# Halving the spin-orbit coupling of a double donor

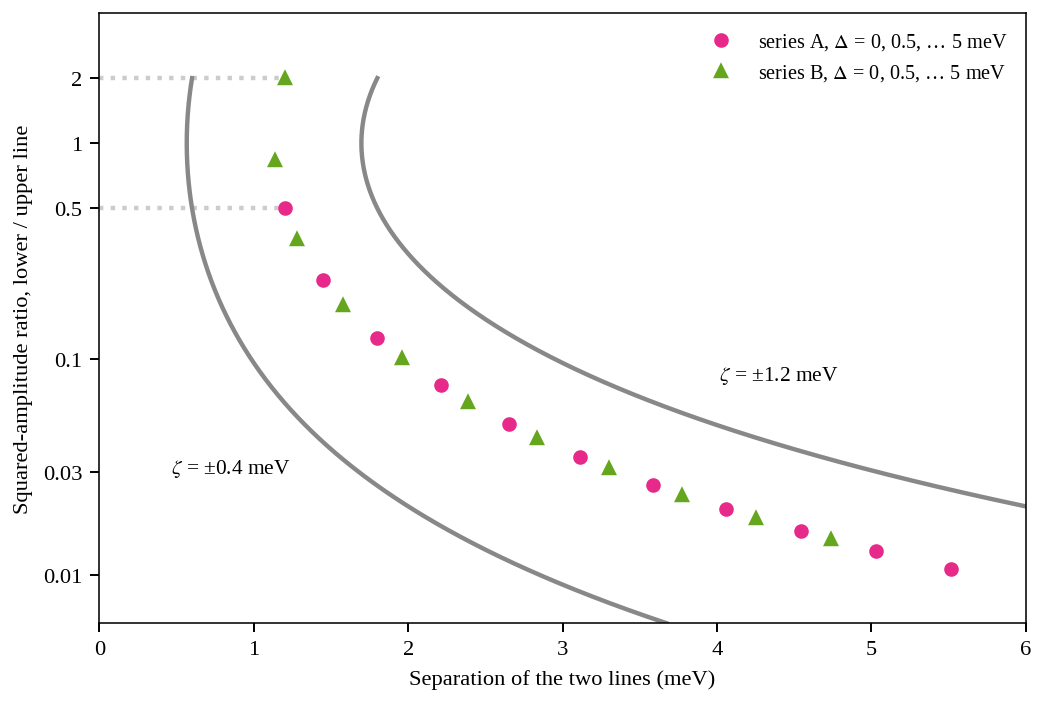

The points come from a model of a two-electron donor in silicon, with round parameter values. Two absorption lines share their strength because spin-orbit coupling, of constant $\zeta$, mixes a singlet with a triplet. Without that coupling, the two would lie $\Delta$ apart. Both series use the same $|\zeta|$, positive in A and negative in B, but its value isn't printed.

**Finding it.** The strength ratio has no unit, so it can depend only on $\Delta/\zeta$. The separation is an energy: scale $\Delta$ and $\zeta$ together and it scales too. Curves of different $|\zeta|$ are therefore horizontally stretched copies of one another. Follow the dotted line at 0.5 to the first magenta point, and note where it crosses the left grey curve on the way. The ratio of those two separations, times 0.4 meV, is the hidden $|\zeta|$.

**Prediction: halve $\zeta$ in both series and keep the list of $\Delta$ values.**

- All points will land on the left grey curve or its continuation below the frame.
- Both series will still start on their dotted lines, because at $\Delta=0$ the size of $\zeta$ cannot affect the ratio.
- Up to $\Delta=2.5$ meV, each new point will take the height of the old point with twice its $\Delta$, at half that point's separation. The last magenta point, now at $\Delta=5$ meV, thus fixes the new one at 2.5 meV: ratio about 0.011, separation $5.5/2\approx2.8$ meV. New points at larger $\Delta$ will lie lower still.

The third rule has a consequence for the green triangles. At present the second one lies to the left of the first, which reveals the bend in the curve. After the change, the second triangle will inherit its height from the present third one, and half that one's separation is still more than half the first one's. The leftward step will vanish from the points, although the curve beneath them bends as before. To show it again, the series would need a triangle at $\Delta=0.25$ meV.